Question: When can azimuthal ripples grow in a copper HiPIMS plasma?

My magnetron runs in self-sputtering mode, so I treat the plasma as Cu⁺ ions and electrons. The magnetic field above the racetrack is 60 mT. I want to know when a small azimuthal density ripple, the seed of a spoke, can grow without any collisions. I was told that the criterion for this "collisionless Simon-Hoh" mode contains neither the electron temperature nor the wavelength. Where does it come from, why do those two quantities drop out, and what does it give for my field?

Answer

The ripple grows when the electric field E and the density gradient are parallel and

E/L > eB²/(4M),

where L is the density gradient length and M the ion mass. The derivation below is a chain of six problems, and the last one puts in copper.

Conventions and premises. Units are SI. The racetrack is unrolled into a slab with right-handed axes x, y, z. The magnetic field B points along +z and is uniform, with B > 0. The background electric field has the signed component E along x. The background density n₀(x) is the same for ions and electrons, and 1/L = (dn₀/dx)/n₀, so L also carries a sign. The azimuthal direction is y. Perturbations vary as exp(iky − iωt) with k > 0, and Im ω > 0 means growth. They do not vary along z, and their variation along x is dropped (local approximation, |kL| ≫ 1). Ions have charge +e, are cold, start from rest and feel no magnetic force. Electrons have charge −e, no inertia and no gyroviscosity. There are no collisions, and ionisation during the growth is left out.

Problem 1. How does the ion density respond to a potential ripple φ₁?

Solution. The perturbed field is −ikφ₁ along y, so the linearised momentum equation is

−iωM v₁ = −ike φ₁, which gives v₁ = keφ₁/(Mω).

The velocity v₁ points along y, while n₀ varies along x. The ions therefore carry no background gradient with them, and continuity reads

−iω n₁ + ik n₀ v₁ = 0.

Inserting v₁ gives the ion response

n₁/n₀ = k² eφ₁/(Mω²).     (ions)

Problem 2. How does the electron density respond, and where does the electron temperature go?

Solution. Without inertia the forces on the electrons balance:

0 = −en(E + v×B) − ∇p,

where E, v and B are vectors in this line and the next two. Taking the cross product with B and solving for the flux perpendicular to B gives

nv = n E×B/B² + ∇p×B/(eB²).

The second term is the diamagnetic flux, the one place where the pressure, and with it the temperature, appears. Its divergence is

∇·(∇p×B) = B·(∇×∇p) − ∇p·(∇×B) = 0,

apart from the constant factor 1/(eB²). The first part vanishes because a gradient has no curl, the second because B is uniform. The diamagnetic flux thus moves electrons around without piling them up anywhere, and the temperature leaves the density equation.

The E×B velocity has zero divergence too, since the field is electrostatic and B is uniform. Continuity becomes pure transport: the density is carried along by the E×B drift.

The background drift is −E/B along y. The ripple adds a velocity −ikφ₁/B along x, which carries the background gradient. To first order

−i(ω + kE/B) n₁ − (ikφ₁/B) n₀/L = 0,

and hence

n₁/n₀ = −kφ₁/[L(ωB + kE)].     (electrons)

Problem 3. When does the ripple grow?

Solution. Quasineutrality sets the two responses equal. For φ₁ ≠ 0 this means

ke/(Mω²) = −1/[L(ωB + kE)].

Clear the denominators and write Ω = eB/M for the ion gyrofrequency:

ω² + kΩL ω + k² eEL/M = 0.

Now divide by k² and use the phase velocity u = ω/k:

u² + ΩL u + eEL/M = 0.

The wavenumber has disappeared. Whether u is real or complex is therefore the same question for every k within the premises. For E ≠ 0 no false root has entered. At u = 0 the left side is eEL/M, and at u = −E/B it is E²/B², neither of which is zero.

The roots are

u = −ΩL/2 ± √(Ω²L²/4 − eEL/M).

They form a complex pair, with one growing member, when

eEL/M > Ω²L²/4.

The right side is positive, so EL must be positive: E and ∇n₀ are parallel. Dividing by eL²/M, which is positive for either sign of L, gives

E/L > eB²/(4M).     (threshold)

At equality both roots coincide at the real value u = −ΩL/2, and ω has no imaginary part.

There is a second route to the same line. Take L > 0 and solve the quadratic for the field:

E = −uB − Mu²/(eL).

As u runs through the real numbers, the right side is a downward parabola with its top at u = −eBL/(2M), where it equals eB²L/(4M). A larger field has no real phase velocity left to go with it, so u must be complex.

Problem 4. How fast does the ripple grow, and which way does it travel?

Solution. Half a turn about z reverses the signs of E and L together and leaves B alone, so take both positive. At fixed E and B the threshold is a largest gradient length,

L_c = 4ME/(eB²).

The plasma is unstable for L < L_c. With s = L/L_c, the two terms under the root become

eEL/M = 4s E²/B² and Ω²L²/4 = 4s² E²/B².

The growth rate γ = Im ω and the real frequency are then

γ = (2kE/B) √[s(1 − s)],

Re ω = −2s kE/B.

The negative sign means travel along −y, the direction of the electron drift. The phase speed is 2s times the drift speed E/B, so a ripple on a steep gradient (small s) lags far behind the electrons.

The product s(1 − s) peaks at s = 1/2. At fixed k, E and B the fastest growth is therefore γ = kE/B, at half the critical gradient length, and there the ripple moves with the electron drift.

What happens to the growth rate and the frequency as the gradient length L passes the critical value L_c? The plot shows γ and −Re ω in units of kE/B against L/L_c, with k, E and B held fixed. The growth rate rises to its peak at L = L_c/2 and falls to zero at L = L_c, where the shared real frequency splits into those of a faster and a slower wave, neither of which grows.

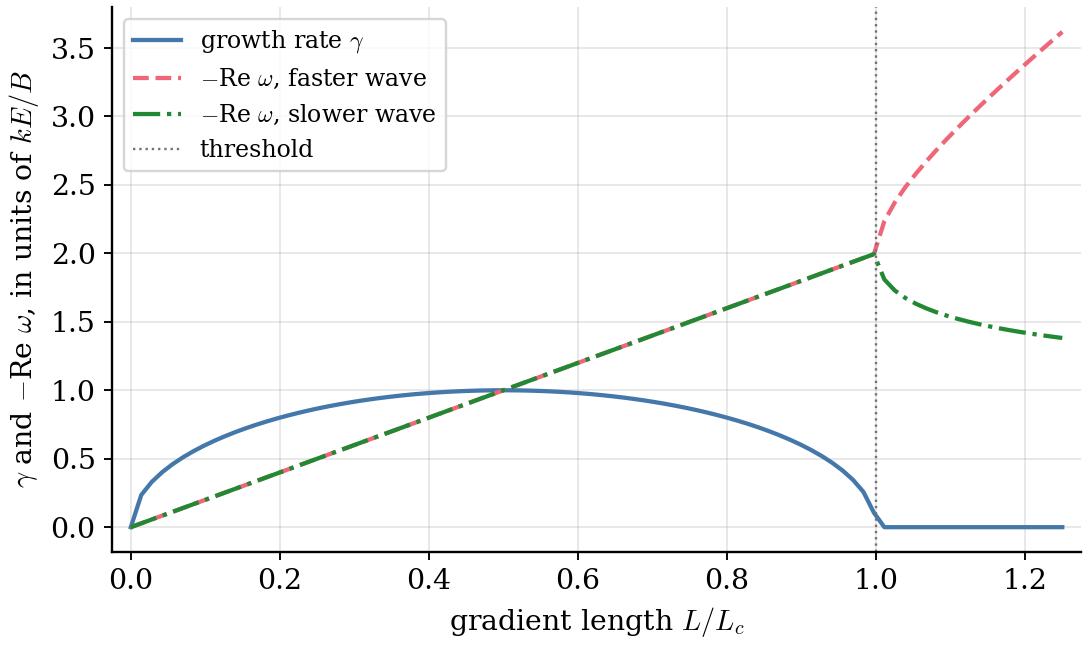

The threshold is independent of k, but the growth rate is proportional to k: shorter waves grow faster within the model.

Problem 5. Which conditions must a mode meet for these premises to hold together?

Solution. The product of the two roots of the quadratic gives |ω|² = k² eEL/M in the unstable range.

(a) Magnetic force on the ions. Its ratio to ion inertia is Ω/|ω|. With the expressions of Problem 4,

|ω|/Ω = kL/(2√s).

Since s < 1 for an unstable mode, |ω|/Ω exceeds kL/2. The growth rate is γ = |ω|√(1 − s). Away from s = 1, the local condition kL ≫ 1 thus makes both |ω| and γ large compared with Ω, and the ions are effectively unmagnetised.

(b) Fall of the ions in the background field. An ion starting from rest moves eE/(2Mγ²) in one growth time 1/γ. Because γ² = k²(eEL/M)(1 − s), this distance divided by L is

1/[2k²L²(1 − s)].

Away from s = 1 it is small for the same reason, kL ≫ 1.

(c) Space charge. Poisson's equation requires a charge density ε₀k²φ₁. Compared with the ion charge perturbation en₁, this is

|ω|² ε₀M/(n₀e²).

(d) Electron inertia. To lowest order it adds the velocity −(m/(eB²)) dE₁/dt along y, where m is the electron mass, E₁ = −ikφ₁, and d/dt becomes −i(ω + kE/B). Continuity turns this into an extra density n₁/n₀ = mk²φ₁/(eB²). Relative to the ion response it is

mM|ω|²/(eB)².

(e) Electron gyroradius. Dropping gyroviscosity is the premise k²ρ² ≪ 1 with ρ² = mT/(eB)², where T is the electron temperature in energy units. The temperature thus limits which wavelengths the model covers, while the threshold itself does not contain it.

Problem 6. What does the threshold say for the Cu⁺ plasma at 60 mT?

Solution. The ions are singly charged with M = 63.546 amu. The threshold is

eB²/(4M) = 1370 V/m².

This number needs the magnetic field and the ion mass, and nothing else about the plasma. For Ar⁺ ions of a process gas, with mass 39.948 amu, the same field would give 2170 V/m². Replacing Ar⁺ by Cu⁺ multiplies the threshold by M_Ar/M_Cu = 0.629, so the heavier ions of self-sputtering make the criterion easier to meet.

To see which side of the threshold a plasma lies on, E and L are needed. I use a model plasma with these assumed values:

– electric field E = 1000 V/m, pointing towards the target
– gradient length L = 1 cm, with the density rising towards the target
– azimuthal wavelength 5 mm
– density n₀ = 1.0 × 10¹⁸ m⁻³
– electron temperature T = 3 eV

The x axis then points at the target, and both E and L are positive. The result is

E/L = 1.00 × 10⁵ V/m², or 73.2 times the threshold.

The model plasma is unstable. The same statement can be put in three other ways:

– At this L, a field above 13.7 V/m is enough.
– At this E, a gradient length below 73.2 cm is enough, provided kL ≫ 1 still holds.
– At this E and L, stability would take a magnetic field of at least 513 mT.

The motion of the ripple follows from Problem 4:

– electron drift speed E/B = 16.7 km/s
– phase speed ΩL/2 = 0.456 km/s, in the direction of the electron drift
– growth rate γ = 4.86 × 10⁶ s⁻¹, hence a growth time of 0.206 µs

The conditions of Problem 5 for this mode are:

– local approximation: kL = 12.6
– (a) |ω|/Ω = 53.7
– (b) ion fall in one growth time, divided by L: 0.00321
– (c) space charge: 8.73 × 10⁻⁴
– (d) electron inertia: 0.0249
– (e) k²ρ² = 0.00748

The last four numbers are all below one twentieth, so the chosen wavelength fits the premises.

The sign condition also tells you where to look. Suppose E points towards the target throughout and the density has a maximum at some distance from it. On the far side of that maximum the density rises towards the target, so E and ∇n₀ are parallel and the ripple can grow. Between the maximum and the target they are antiparallel, EL is negative, and both roots are real: this mode is stable there, however strong the field.

For your copper plasma the test is therefore to take E and L on the far side of the density maximum and compare E/L with 1370 V/m². Neither the electron temperature nor the wavelength enters that comparison, as long as B can be treated as uniform, the other premises hold and the mode meets the conditions of Problem 5.